**Student:** Stoney's equation is supposed to give the stress in a film from the curvature of the wafer, with no elastic constant of the film in it. How can the film's stiffness drop out? And why should the unstrained plane lie anywhere but in the middle of the wafer?

**Lecturer:** Both answers follow from minimising one energy. Take a circular substrate of radius $R$ and thickness $h_s$, flat when unstressed. Measure $z$ from its mid-plane towards the film, so that the interface is at $z=h_s/2$ and the film, of thickness $h_f$, lies above it. Tensile stress counts as positive. The premises are these.

1. Both layers are uniform in thickness, linearly elastic and bonded without slip. Strains are linear in the displacement gradients.
2. Both are elastically stable cubic crystals with a cube axis along $z$. The film may consist of grains rotated about that axis.
3. With the substrate held flat and unstrained, the film carries a uniform stress $\sigma_{xx}=\sigma_{yy}=\sigma_f$ and no other component. Its force per width is $f=\sigma_f h_f$. Displacements and strains are measured from this state.
4. The plate is then released, and no external load acts on it, gravity included.
5. The radius is much larger than the total thickness. We describe the region away from the rim and take the strain there to depend on $z$ alone. By Saint-Venant's principle, the free rim enters through the condition of zero net force and moment.

**Student:** I expect you will now assume that the wafer bends into a sphere. That looks like assuming half the answer.

**Lecturer:** The shape follows from the premises. With no dependence on $x$ or $y$, equilibrium reads $\partial\sigma_{iz}/\partial z=0$. The faces are free, so $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$ throughout, and the shear strains $\varepsilon_{xz}$ and $\varepsilon_{yz}$ vanish too.

Next, a quarter turn about $z$ leaves the elastic constants and the film stress unchanged. A stable linear solid has a strictly convex energy, so the minimising strain is unique and must share that symmetry. The turn exchanges $\varepsilon_{xx}$ with $\varepsilon_{yy}$ and reverses $\varepsilon_{xy}$. Hence $\varepsilon_{xx}=\varepsilon_{yy}\equiv\varepsilon(z)$ and $\varepsilon_{xy}=0$.

Finally, the strain must come from a displacement field, which requires the compatibility condition

$$\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}.$$

The terms with an $x$ derivative vanish, leaving $\varepsilon''(z)=0$. Therefore

$$\varepsilon(z)=\varepsilon_0-\kappa z, \tag{1}$$

with two constants still to be found.

**Student:** You have called one of them $\kappa$. Show me that it is a curvature.

**Lecturer:** Up to a rigid motion, the displacements that give these strains are

$$u_x=x\,\varepsilon(z),\qquad u_y=y\,\varepsilon(z),\qquad u_z=\tfrac12\kappa(x^2+y^2)+g(z),$$

where $g'=\varepsilon_{zz}$ and $g(0)=0$. The quadratic term is needed to cancel the shear: $\partial u_x/\partial z+\partial u_z/\partial x=-\kappa x+\kappa x=0$. At distance $r$ from the axis, the mid-plane thus rises by $w=\kappa r^2/2$. For small slopes this is a spherical cap of curvature $\kappa$, and positive $\kappa$ means concave on the film side. Continuity of $u_x$ and $u_z$ across the bond makes the same $\varepsilon_0$ and $\kappa$ hold in the film.

**Student:** Then which modulus goes into the energy? Young's modulus?

**Lecturer:** Young's modulus describes a uniaxial stress, and ours is biaxial. Hooke's law for a cubic crystal gives

$$\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0,\qquad \sigma_{xx}=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}.$$

The first relation fixes $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The second then becomes $\sigma_{xx}=M\varepsilon$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{2}$$

An equal biaxial strain is unchanged by any rotation about $z$, so all grains of the film have the same $M$. The energy per volume is $\tfrac12(\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy})=M\varepsilon^2$.

Write $M_s$ for the substrate and $M_f$ for the film. The film already had the elastic strain $\sigma_f/M_f$ before release, so the energy per area is

$$U=M_s\int_{-h_s/2}^{h_s/2}\varepsilon^2\,dz+M_f\int_{h_s/2}^{h_s/2+h_f}\left(\frac{\sigma_f}{M_f}+\varepsilon\right)^2dz.$$

Insert (1), and let $z_f=(h_s+h_f)/2$ be the height of the film's centre. Integration gives

$$U=U_0+2f(\varepsilon_0-\kappa z_f)+A\varepsilon_0^2-2B\varepsilon_0\kappa+D\kappa^2, \tag{3}$$

where $U_0=\sigma_f^2h_f/M_f$ is a constant and

$$A=M_sh_s+M_fh_f,\qquad B=M_fh_fz_f,\qquad D=\frac{M_sh_s^3}{12}+M_fh_f\left(z_f^2+\frac{h_f^2}{12}\right).$$

**Student:** There is $M_f$ all over that.

**Lecturer:** Yes, but it has cancelled from the linear term, which drives the deformation. Define $\eta=h_f/h_s$ and $m=M_f/M_s$, and add a sixth premise, that of a thin film: $\eta\ll1$ and $m\eta\ll1$. In units of $M_sh_s$, $M_sh_s^2$ and $M_sh_s^3$, the film's contributions to $A$, $B$ and $D$ are each of order $m\eta$. Also $z_f=h_s(1+\eta)/2$. To leading order, then,

$$U-U_0=2f\left(\varepsilon_0-\frac{\kappa h_s}{2}\right)+M_sh_s\varepsilon_0^2+\frac{M_sh_s^3}{12}\kappa^2.$$

No external load does work, so equilibrium is the minimum of $U$:

$$\frac{\partial U}{\partial\varepsilon_0}=2f+2M_sh_s\varepsilon_0=0,\qquad \frac{\partial U}{\partial\kappa}=-fh_s+\frac{M_sh_s^3}{6}\kappa=0.$$

Both quadratic coefficients are positive, so this stationary point is the minimum. It lies at

$$\varepsilon_0=-\frac{f}{M_sh_s},\qquad \boxed{\kappa=\frac{6f}{M_sh_s^2}=\frac{6\sigma_fh_f}{M_sh_s^2}}. \tag{4}$$

The second relation is Stoney's equation. A tensile film makes its own side concave, and a compressive film makes it convex. The curvature determines the product $\sigma_fh_f$, so $h_f$ must be known separately to obtain the stress.

**Student:** And the unstrained plane? Pure bending leaves the mid-plane unstrained.

**Lecturer:** This load is more than a bending moment. A tensile film pushes inwards on the substrate with a force $f$ per width, applied at its top face. That is equivalent to the same force at the mid-plane together with a moment $fh_s/2$ per width. The force produces $\varepsilon_0$, and the moment produces $\kappa$. For $f\neq0$, the strain (1) vanishes at

$$z_n=\frac{\varepsilon_0}{\kappa}=-\frac{h_s}{6}.$$

The depth of this neutral plane below the interface is

$$\boxed{d=\frac{h_s}{2}-z_n=\frac{2h_s}{3}}. \tag{5}$$

Both $\varepsilon_0$ and $\kappa$ are proportional to $f/M_s$, so the depth is independent of the size of the film stress, of its sign and of the substrate's modulus.

**Student:** You never imposed the conditions at the rim. Do the forces balance?

**Lecturer:** From (1) and (4), the stress in the substrate is

$$\sigma_s(z)=M_s\varepsilon(z)=-\frac{f}{h_s}\left(1+\frac{6z}{h_s}\right). \tag{6}$$

It runs from $-4f/h_s$ at the interface to $+2f/h_s$ at the back face. Integrating through the substrate gives

$$\int\sigma_s\,dz=-f,\qquad \int\sigma_s\,z\,dz=-\frac{fh_s}{2}.$$

These cancel the film's force $f$ and its moment $fh_s/2$. The two conditions for the minimum are the two balance conditions.

**Student:** But the film shrinks with the surface beneath it, so it loses some of its stress. You threw that away with $M_f$.

**Lecturer:** We can calculate it. The strain at the interface is $-4f/(M_sh_s)$, so to first order the film stress after release is $\sigma_f(1-4m\eta)$. For the effect on the curvature, minimise (3) with nothing dropped:

$$A\varepsilon_0-B\kappa=-f,\qquad -B\varepsilon_0+D\kappa=fz_f.$$

The solution is

$$\kappa=\frac{f(Az_f-B)}{AD-B^2},\qquad \varepsilon_0=\frac{f(Bz_f-D)}{AD-B^2}.$$

Here $Az_f-B=M_sh_s^2(1+\eta)/2$ and $Bz_f-D=-M_sh_s^3(1+m\eta^3)/12$. The determinant is $AD-B^2=M_s^2h_s^4P/12$, with

$$P=1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4.$$

Consequently

$$\kappa=\frac{6f}{M_sh_s^2}\,\frac{1+\eta}{P},\qquad d=\frac{h_s}{2}+\frac{h_s}{6}\,\frac{1+m\eta^3}{1+\eta}. \tag{7}$$

As $\eta\to0$ these reduce to (4) and (5). To first order, the factor multiplying Stoney's curvature is $1-(4m-1)\eta$, which is where the film's stiffness first appears.

**Student:** One more objection. A wafer is wide, so even a small curvature tilts its rim. Is the linear strain of premise 1 still consistent?

**Lecturer:** That sets a condition on the bow, the height of the rim above the centre:

$$b=w(R)=\frac{\kappa R^2}{2}. \tag{8}$$

A radial element $dr$ tilted to the slope $w'$ has length $dr\sqrt{1+w'^2}$, so the linear strain omits a stretch $w'^2/2$. At the rim this is $\kappa^2R^2/2=\kappa b$. The bending strain that we kept has magnitude $|\kappa|h_s/2$ at the faces. The ratio of the two is $2|b|/h_s$, so we use premise 1 under the condition $2|b|\ll h_s$.

**Student:** Then give me numbers. Suppose I sputter 100 nm of Mo on a Si(001) wafer, 200 mm in diameter and 725 µm thick. Say the wafer starts flat and ends with a bow of 15 µm, concave on the film side.

**Lecturer:** The compiled values for Si (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, so (2) gives $M_s$ = 180.2 GPa. By (8), the curvature is $\kappa=2b/R^2$ = 0.00300 m⁻¹, a radius of curvature of 333 m. The ratio $2b/h_s$ is 0.041.

Stoney's equation gives $f=M_sh_s^2\kappa/6$ = 47.4 N/m. Dividing by the film thickness gives $\sigma_f$ = 474 MPa, which is tensile.

To check the thin-film premise, assume a model film whose grains have a cube axis along $z$ and the elastic constants of bulk Mo. The compiled room-temperature values (Blaschke) are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa, giving $M_f$ = 514 GPa. Then $m$ = 2.85 and $\eta$ = 1.38 × 10⁻⁴. For this model film, using (7) in place of (4) raises the inferred stress by 0.14 %.

By (6), the silicon is under a compression of 0.261 MPa at the interface and a tension of 0.131 MPa at the back face. Its stress and strain pass through zero at the neutral plane, 483 µm below the Mo.

Would that plane move if your film had a different stress? The plot shows the stress (6) against the depth $h_s/2-z$ in the same 725 µm wafer, for your bow of 15 µm, for twice that bow, and for a compressive film with the opposite bow. The slope changes with the film's force $f$, but all three lines cross zero at $d=2h_s/3$, deeper than the mid-plane.

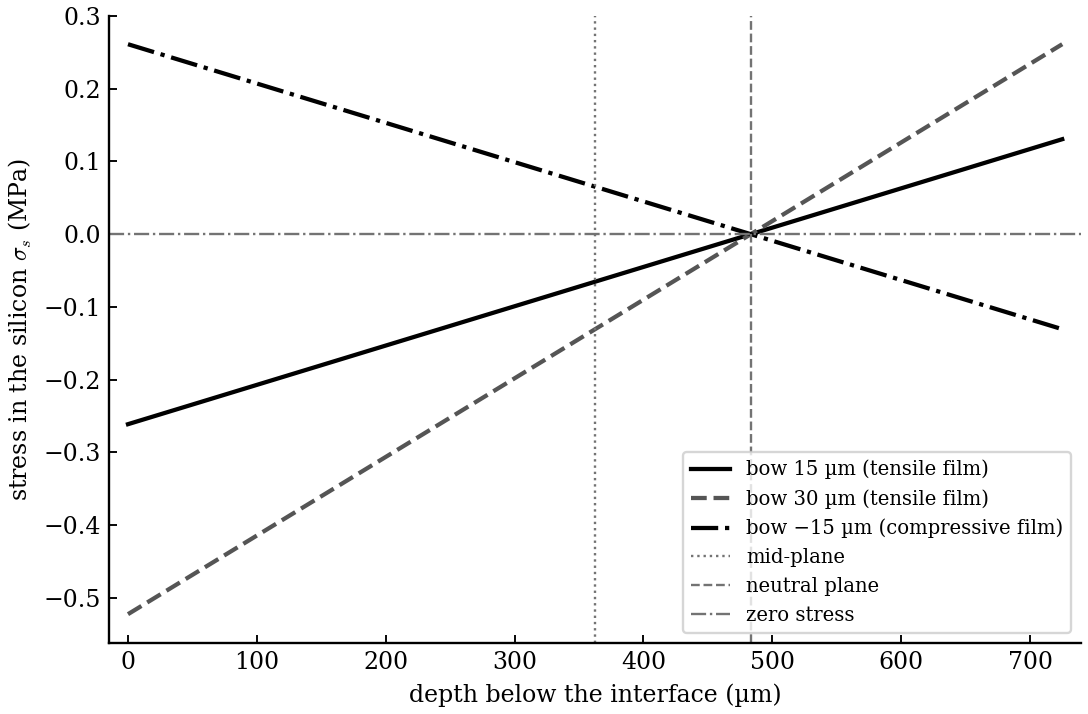

